# What shape are powder rings on a swung-out flat detector, and where are their centres?

With a flat detector perpendicular to the beam, I convert a ring radius to a scattering angle with $r=D\tan 2\theta$ and take the solid angle of a pixel to vary as $\cos^3 2\theta$. Now I want to record a silicon powder pattern with the detector swung out by 30° about the sample. I expect the rings to turn into conic sections, but which ones, and with what eccentricity? If a ring is an ellipse, is the direct beam at its centre, at a focus, or at neither? And what replaces the $\cos^3 2\theta$ factor? I would like to see the derivation, with the signs and the meaning of $D$ spelled out.

---

## Answer

Let $\beta$ be the angle between the detector normal and the beam, and let $D$ be the distance from the sample to the detector plane **measured along the beam**. A diffraction cone of half-angle $2\theta\neq\pi/2$ that meets the plane does so in a conic of eccentricity

$$e=\frac{\sin\beta}{|\cos 2\theta|}.$$

The curve is an ellipse when $2\theta+\beta<\pi/2$. For $\beta>0$ the beam spot is then neither its centre nor a focus. The centre lies at the distance

$$\frac{D\sin^2 2\theta\,\sin\beta}{\cos^2 2\theta-\sin^2\beta}$$

from the beam spot, on the side of the detector that recedes from the sample. In the solid angle of a pixel, $2\theta$ is replaced by the angle between the ray and the detector normal, and $D$ by the perpendicular distance from the sample to the plane.

### 1. Premises and conventions

The results rest on four premises.

1. The incident beam has a single wavelength $\lambda$ and a single direction, taken as the $+Z$ axis. The sample is a point at the origin.
2. Each particle is scattered once and elastically, and then travels in a straight line. Under this premise the geometry is the same for X-rays, electrons and neutrons.
3. The sample is a powder: its crystallites share one lattice, and all orientations are equally represented.
4. The detector is an unbounded plane of zero thickness. It cuts the beam axis at a point $B$, the *beam spot*, a distance $D>0$ downstream of the sample. Its unit normal $\mathbf n$, pointing away from the sample, makes an angle $\beta$ with the beam, with $0\le\beta<\pi/2$.

Choose the laboratory $X$ axis so that $\mathbf n=(\sin\beta,\,0,\,\cos\beta)$. Since $B=(0,0,D)$ lies in the detector plane, the position vector $\mathbf R$ of any point of that plane obeys

$$\mathbf n\cdot\mathbf R=L,\qquad L=D\cos\beta. \tag{1}$$

Here $L$ is the perpendicular distance from the sample to the plane, and the foot of the perpendicular is the point $N=L\,\mathbf n$. A detector *tilted about the beam spot* keeps $D$ fixed. A detector *swung about the sample* keeps $L$ fixed, so that $D=L/\cos\beta$ grows with the swing. Equation (1) covers both motions.

On the detector, use Cartesian coordinates $(x,y)$ with their origin at $B$, along the unit vectors

$$\mathbf e_x=(\cos\beta,\,0,\,-\sin\beta),\qquad \mathbf e_y=(0,\,1,\,0).$$

These are perpendicular to each other and to $\mathbf n$, so $x$ and $y$ are true lengths in the detector plane. The point $(x,y)$ has the laboratory position

$$\mathbf R=(x\cos\beta,\;y,\;D-x\sin\beta), \tag{2}$$

and its distance $R$ from the sample follows from

$$R^2=D^2-2Dx\sin\beta+x^2+y^2=L^2+(x-D\sin\beta)^2+y^2. \tag{3}$$

The second form is smallest at $x=D\sin\beta$, $y=0$, which locates $N$. This fixes the meaning of the signs: **positive $x$ points from the beam spot towards the foot of the perpendicular**, and negative $x$ is the side that recedes from the sample.

### 2. Why the diffracted rays form a cone

The incident and scattered wave vectors $\mathbf k_{\rm i}$ and $\mathbf k_{\rm f}$ both have length $2\pi/\lambda$, because the scattering is elastic. A crystallite diffracts when the Laue condition $\mathbf k_{\rm f}-\mathbf k_{\rm i}=\mathbf G$ holds for one of its reciprocal lattice vectors. Write $|\mathbf G|=2\pi/d$ and call the angle between the two wave vectors $2\theta$. Squaring the Laue condition gives

$$\frac{1}{d^2}=\frac{2(1-\cos2\theta)}{\lambda^2}=\frac{4\sin^2\theta}{\lambda^2},$$

which is Bragg's law,

$$\lambda=2d\sin\theta. \tag{4}$$

Rotating a diffracting crystallite about the beam leaves $\mathbf k_{\rm i}$ unchanged and turns $\mathbf G$ and $\mathbf k_{\rm f}$ together, so the rotated crystallite diffracts too. By premise 3 every such rotated crystallite is present. The rays belonging to one spacing $d$ therefore fill a circular cone about the beam.

Abbreviate its half-angle as $\psi\equiv2\theta$, with $0<\psi<\pi$. The unit vector along one of its rays is

$$\mathbf s=(\sin\psi\cos\varphi,\;\sin\psi\sin\varphi,\;\cos\psi), \tag{5}$$

where the azimuth $\varphi$ is measured about the beam from the $+X$ axis and $-\pi<\varphi\le\pi$.

### 3. Which rays reach the detector, and where

Let $\gamma$ be the angle between a ray and the detector normal. From (5),

$$\cos\gamma=\mathbf n\cdot\mathbf s=\cos\beta\cos\psi+\sin\beta\sin\psi\cos\varphi. \tag{6}$$

The points of the ray are $\mathbf R=R\,\mathbf s$ with $R>0$. Inserting this in (1) gives $R\cos\gamma=L$. Since $L$ is positive, the ray reaches the plane if and only if $\cos\gamma>0$. Comparing the $X$ and $Y$ components of $R\,\mathbf s$ with those of (2) then gives the point of impact:

$$R=\frac{L}{\cos\gamma},\qquad x=\frac{D\sin\psi\cos\varphi}{\cos\gamma},\qquad y=\frac{L\sin\psi\sin\varphi}{\cos\gamma}. \tag{7}$$

The coefficient of $\cos\varphi$ in (6) is not negative. Hence $\cos\gamma$ is largest at $\varphi=0$, where it equals $\cos(\psi-\beta)$, and smallest at $\varphi=\pi$, where it equals $\cos(\psi+\beta)$. For $\beta>0$ the signs of these two values separate four cases.

- **Case I, $\psi<\pi/2-\beta$.** Both values are positive. Every ray arrives, and the trace is a closed curve.
- **Case II, $\psi=\pi/2-\beta$.** The smaller value is zero. The ray at $\varphi=\pi$ runs parallel to the detector, and all the others arrive.
- **Case III, $\pi/2-\beta<\psi<\pi/2+\beta$.** The values have opposite signs. The rays that arrive are those with $|\varphi|<\varphi_{\max}$, where setting (6) to zero gives $\cos\varphi_{\max}=-\cot\beta\cot\psi$.
- **Case IV, $\psi\ge\pi/2+\beta$.** Neither value is positive, and the cone misses the plane.

Putting $\varphi=0$ and $\varphi=\pi$ in (7) gives the points where the trace crosses the $x$ axis:

$$x_+=\frac{D\sin\psi}{\cos(\psi-\beta)},\qquad x_-=-\frac{D\sin\psi}{\cos(\psi+\beta)}. \tag{8}$$

A ray arrives at $x_+$ in cases I to III, and at $x_-$ in case I.

### 4. The equation of the trace

A point lies on the cone when its $Z$ coordinate equals $R\cos\psi$. With (2) this condition reads

$$D-x\sin\beta=R\cos\psi. \tag{9}$$

Square it and insert the first form of (3):

$$D^2-2Dx\sin\beta+x^2\sin^2\beta=\cos^2\psi\,\bigl(D^2-2Dx\sin\beta+x^2+y^2\bigr).$$

Collecting powers of $x$ and $y$, and using $1-\cos^2\psi=\sin^2\psi$, gives

$$A\,x^2+2Dx\sin\beta\sin^2\psi+y^2\cos^2\psi=D^2\sin^2\psi, \tag{10}$$

where

$$A=\cos^2\psi-\sin^2\beta=\cos^2\beta-\sin^2\psi=\cos(\psi+\beta)\cos(\psi-\beta). \tag{11}$$

The last form follows from the addition theorems, which turn the product into $\cos^2\psi\cos^2\beta-\sin^2\psi\sin^2\beta$. It shows that $A$ is the product of the two extreme values of $\cos\gamma$. Thus $A$ is positive in case I, zero in case II and negative in case III.

Equation (10) is of second degree, so it describes a conic. It is even in $y$, so the $x$ axis is an axis of symmetry.

Squaring has removed the sign of $\cos\psi$, and (10) therefore describes the cones of half-angles $\psi$ and $\pi-\psi$ together. By (9), the physical trace is the part on which $D-x\sin\beta$ has the sign of $\cos\psi$. In particular, $A$ is positive again for $\psi>\pi/2+\beta$, but the closed curve that (10) then describes belongs to the cone $\pi-\psi$.

### 5. The type of conic and its eccentricity

For $A\ne0$, complete the square in $x$ by defining

$$x_c=-\frac{D\sin\beta\sin^2\psi}{A}. \tag{12}$$

Equation (10) becomes

$$A(x-x_c)^2+y^2\cos^2\psi=D^2\sin^2\psi+Ax_c^2=\frac{D^2\sin^2\psi}{A}\bigl(A+\sin^2\beta\sin^2\psi\bigr).$$

The last bracket is $\cos^2\psi-\sin^2\beta\cos^2\psi=\cos^2\psi\cos^2\beta$. With $D\cos\beta=L$ this leaves

$$A(x-x_c)^2+y^2\cos^2\psi=\frac{L^2\sin^2\psi\cos^2\psi}{A}. \tag{13}$$

For $\cos\psi\neq0$, divide by the right-hand side to reach the standard form

$$\frac{(x-x_c)^2}{a^2}\pm\frac{y^2}{b^2}=1,\qquad a=\frac{L\sin\psi\,|\cos\psi|}{|A|},\qquad b=\frac{L\sin\psi}{\sqrt{|A|}}, \tag{14}$$

in which the sign is that of $A$. The ratio of the squared semi-axes is $b^2/a^2=|A|/\cos^2\psi$.

**Case I: an ellipse.** Here $0<A\le\cos^2\psi$, so $b\le a$ and the major axis lies along $x$. The eccentricity of an ellipse is defined by $e^2=1-b^2/a^2$, which gives $e^2=1-A/\cos^2\psi$.

**Case III: one branch of a hyperbola**, provided $\psi\ne\pi/2$. The eccentricity of a hyperbola is defined by $e^2=1+b^2/a^2$. Since now $|A|=-A$, this is again $1-A/\cos^2\psi$.

Inserting $A=\cos^2\psi-\sin^2\beta$ gives the same result in both cases:

$$\boxed{\,e=\frac{\sin\beta}{|\cos2\theta|}\,} \tag{15}$$

To see which branch of the hyperbola is illuminated, note that the squared form of (9) cannot hold on the line $x=D/\sin\beta$, where its left side vanishes and its right side does not. Each branch therefore stays on one side of this line. Both $\psi$ and $\pi-\psi$ fall in case III, so each of the two cones supplies one branch. By the sign rule of section 4, the trace for $\psi<\pi/2$ is the branch with $x<D/\sin\beta$, which opens towards negative $x$. For $\psi>\pi/2$ it is the other branch, which opens towards positive $x$.

**Case II: a parabola.** With $A=0$ we have $\cos\psi=\sin\beta$ and $\sin\psi=\cos\beta$, and (10) reduces to

$$y^2=\frac{2D\cos^2\beta}{\sin\beta}\left(\frac{D}{2\sin\beta}-x\right).$$

A parabola has $e=1$, which is also what (15) gives for $\cos\psi=\sin\beta$.

**The flat cone, $\psi=\pi/2$.** The rays now fill the plane $Z=0$. For $\beta>0$, equation (9) gives the straight line $x=D/\sin\beta$, and (15) diverges as $\psi$ approaches this value.

### 6. Where the centre of the ellipse lies

By (14), the centre of the ellipse is the point $(x_c,0)$. Written out, (12) is

$$\boxed{\,x_c=-\frac{D\sin^2 2\theta\,\sin\beta}{\cos^2 2\theta-\sin^2\beta}\,}\qquad\left(2\theta+\beta<\frac{\pi}{2}\right).$$

The crossings (8) provide a check that does not involve squaring (9). Their midpoint is

$$\frac{x_++x_-}{2}=\frac{D\sin\psi}{2}\,\frac{\cos(\psi+\beta)-\cos(\psi-\beta)}{A}=-\frac{D\sin^2\psi\sin\beta}{A},$$

in agreement with (12). Four consequences follow for $\beta>0$.

**The rings are not concentric.** The value of $x_c$ is negative, so every centre lies on the opposite side of the beam spot from $N$. As $\psi$ rises from $0$ towards $\pi/2-\beta$, the numerator of $|x_c|$ increases and its denominator falls to zero. The centres thus move monotonically from the beam spot to infinity.

**The beam spot lies inside every ellipse.** Dividing (12) by the semi-major axis in (14) gives

$$x_c=-a\tan\psi\tan\beta. \tag{16}$$

In case I, $\cos(\psi+\beta)>0$ is equivalent to $\tan\psi\tan\beta<1$, and so $|x_c|<a$.

**The beam spot is not a focus.** The foci lie at $x_c\pm ae$, and (14) and (15) give $ae=D\cos\beta\sin\beta\sin\psi/A$. Using the form $A=(\cos\beta-\sin\psi)(\cos\beta+\sin\psi)$ from (11),

$$x_c+ae=\frac{D\sin\beta\sin\psi}{\cos\beta+\sin\psi},\qquad x_c-ae=-\frac{D\sin\beta\sin\psi}{\cos\beta-\sin\psi}.$$

The first is positive and the second negative, so the beam spot lies strictly between the two foci.

**A small tilt shifts a ring at first order and flattens it at second order.** Expanding in $\beta$, in radians, at fixed $D$ and $\psi$ gives

$$x_c=-D\beta\tan^2\psi+O(\beta^3),\qquad \frac ba=\sqrt{1-e^2}=1-\frac{\beta^2}{2\cos^2\psi}+O(\beta^4).$$

### 7. The solid angle of a pixel

An element of the detector with area $dS=dx\,dy$ lies at the distance $R$ from the sample, and its normal makes the angle $\gamma$ with the ray. Its area projected perpendicular to the ray is $dS\cos\gamma$, so it subtends the solid angle $d\Omega=dS\cos\gamma/R^2$. Eliminating either $\cos\gamma$ or $R$ with $R\cos\gamma=L$ gives

$$\boxed{\,\frac{d\Omega}{dS}=\frac{L}{R^3}=\frac{\cos^3\gamma}{L^2}\,} \tag{17}$$

Two powers of $\cos\gamma$ come from the distance and one from the oblique incidence. A square pixel of side $p$ therefore subtends $\Delta\Omega=p^2\cos^3\gamma/L^2$ to leading order in $p/L$, with $\gamma$ taken at its centre.

By (3), the lines of constant $R$ are circles about $N$. The solid angle per unit area is thus greatest at the foot of the perpendicular, and for $\beta>0$ it varies along a diffraction ring, as (6) shows. Between the two ends of the major axis of an ellipse it changes by the factor

$$\frac{(d\Omega/dS)_{x_+}}{(d\Omega/dS)_{x_-}}=\left[\frac{\cos(\psi-\beta)}{\cos(\psi+\beta)}\right]^3. \tag{18}$$

Suppose that $J$ particles are scattered per unit solid angle and that the detector registers each one that arrives. The count per unit area is then $J\cos^3\gamma/L^2$.  Multiplying the count per unit area by $L^2/\cos^3\gamma$ recovers $J$.

For a rectangular pixel of any size, (17) can be integrated in closed form. Put $u=x-D\sin\beta$, so that $R^2=L^2+u^2+y^2$, and define

$$W(u,y)=\arctan\frac{uy}{LR}.$$

Since $L^2R^2+u^2y^2=(L^2+u^2)(L^2+y^2)$, differentiation gives

$$\frac{\partial W}{\partial y}=\frac{Lu}{(L^2+y^2)R},\qquad \frac{\partial^2W}{\partial u\,\partial y}=\frac{L\,(R^2-u^2)}{(L^2+y^2)R^3}=\frac{L}{R^3}.$$

The pixel $u_1\le u\le u_2$, $y_1\le y\le y_2$ therefore subtends

$$\Delta\Omega=W(u_2,y_2)-W(u_1,y_2)-W(u_2,y_1)+W(u_1,y_1). \tag{19}$$

### 8. The perpendicular detector

At $\beta=0$ we have $L=D$, the points $N$ and $B$ coincide, and (6) gives $\gamma=\psi$. The cone reaches the plane when $2\theta<\pi/2$. Equations (12) and (15) give $x_c=0$ and $e=0$, and (10) becomes $x^2+y^2=D^2\tan^2\psi$. The ring is a circle about the beam spot, whose radius and solid angle per unit area are

$$r=D\tan2\theta,\qquad \frac{d\Omega}{dS}=\frac{\cos^3 2\theta}{D^2}.$$

These are the two formulas in your question.

### 9. From the detector back to angles

For any $\beta$, solving (9) for $\cos\psi$ gives the scattering angle at a pixel:

$$\cos2\theta=\frac{D-x\sin\beta}{\sqrt{D^2-2Dx\sin\beta+x^2+y^2}}. \tag{20}$$

This replaces $\tan2\theta=r/D$. It determines $2\theta$ uniquely, because the cosine is monotonic between $0$ and $\pi$. Comparing (2) with (5) gives the azimuth through $\cos\varphi=x\cos\beta/(R\sin\psi)$ and $\sin\varphi=y/(R\sin\psi)$.

Conversely, one ellipse of known $2\theta$ determines the tilt and the distance. Equation (15) gives the first, and (14) gives $b^2/a=L\tan\psi$ for the second:

$$\sin\beta=\cos2\theta\,\sqrt{1-\frac{b^2}{a^2}},\qquad L=\frac{b^2}{a\tan2\theta}. \tag{21}$$

By (16), the beam spot lies on the major axis at the distance $a\tan2\theta\tan\beta$ from the centre. A second ellipse settles on which side, since the centres move away from the beam spot as $2\theta$ increases.

### 10. Numerical illustration: a silicon-type powder and a swing of 30°

Take a model powder of the silicon type: the diamond structure, with identical spherical atoms and an assumed round cubic lattice parameter $a_{\rm cub}$ of 5.4 Å. The angles and ring dimensions below are those of this model. Let the wavelength be 1.5 Å and the pixel side 0.1 mm. Let the detector stand at a perpendicular distance $L$ of 100 mm, swung about the sample by $\beta$ = 30°.

Equation (1) gives $D$ = 115.5 mm, and the foot of the perpendicular lies at $x$ = 57.7 mm. The traces are ellipses for $2\theta$ below 60°, and the cones miss the plane from 120° upwards.

The diamond structure is a face-centred cubic lattice with atoms at $(0,0,0)$ and $(\tfrac14,\tfrac14,\tfrac14)$. Summing the phases of the eight atoms in the cubic cell gives a structure factor proportional to

$$\bigl[1+(-1)^{h+k}+(-1)^{h+l}+(-1)^{k+l}\bigr]\bigl[1+\exp\bigl(i\pi(h+k+l)/2\bigr)\bigr].$$

The first bracket vanishes unless $h,k,l$ are all even or all odd. The second vanishes when $h+k+l$ is twice an odd number. For the remaining reflections, $d=a_{\rm cub}/\sqrt{h^2+k^2+l^2}$, and equations (4), (15) and (8) give the first seven cones:

| $hkl$ | $2\theta$ (degrees) | $e$ | trace | $x_+$ (mm) |
|---|---|---|---|---|
| 111 | 27.84 | 0.565 | ellipse | 54.0 |
| 220 | 46.26 | 0.723 | ellipse | 86.9 |
| 311 | 54.86 | 0.869 | ellipse | 104.1 |
| 400 | 67.50 | 1.31 | hyperbola | 134.5 |
| 331 | 74.52 | 1.87 | hyperbola | 156.1 |
| 422 | 85.75 | 6.75 | hyperbola | 204.6 |
| 511, 333 | 92.39 | 12 | hyperbola | 248.9 |

The last cone has $2\theta>\pi/2$. Its branch lies beyond the line $x=D/\sin\beta$, at 230.9 mm, and opens in the opposite direction to the other three hyperbolas. The first cone to miss the plane is 620, with $2\theta$ = 122.9°.

For the three ellipses, (12) and (14) give:

| $hkl$ | centre $x_c$ (mm) | $a$ (mm) | $b$ (mm) |
|---|---|---|---|
| 111 | -23.7 | 77.6 | 64.0 |
| 220 | -132.2 | 219.1 | 151.3 |
| 311 | -474.6 | 578.7 | 286.7 |

The 111 ring crosses the $x$ axis at 54.0 mm and at -101.3 mm. Applying $r=D\tan2\theta$ to these two distances from the beam spot would assign two different angles, 25.05° and 41.26°, to the same cone. Equation (20) returns 27.84° at both points.

The coordinate $y$ on the upper half of each of the first four traces, from (10), is plotted against $x$ for $L$ = 100 mm and $\beta$ = 30°, with unequal scales on the two axes and with $y$ drawn as zero beyond the ends of a trace. The traces crowd together at positive $x$ and spread out on the receding side, so that the centres of the 111 and 220 ellipses lie at -23.7 mm and -132.2 mm instead of at the beam spot. The 311 ellipse closes far outside the plotted range, and the 400 hyperbola never closes.

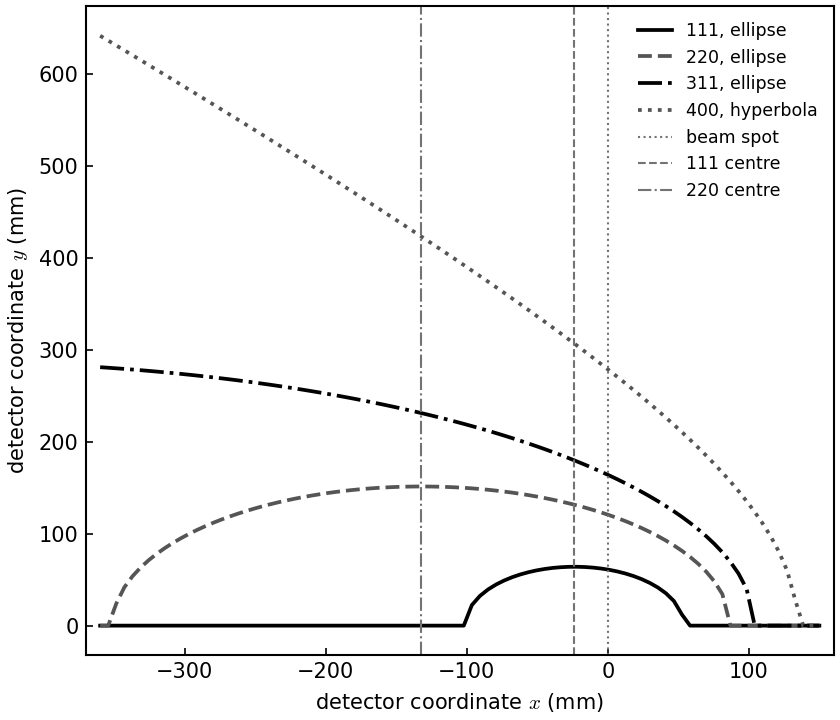

Integrating (17) over the interior of this ellipse gives 0.7272 sr, equal to the solid angle $2\pi(1-\cos2\theta)$ enclosed by the 111 cone.

At $x_+$ the 111 rays arrive at 2.16° to the detector normal, and a pixel subtends 0.998 µsr. At $x_-$ they arrive at 57.84°, and a pixel subtends 0.151 µsr. Both values come from $p^2\cos^3\gamma/L^2$ and agree with the finite-pixel formula (19) to better than one part in a million. By (18), the solid angle of a pixel is 6.62 times as large at $x_+$ as at $x_-$.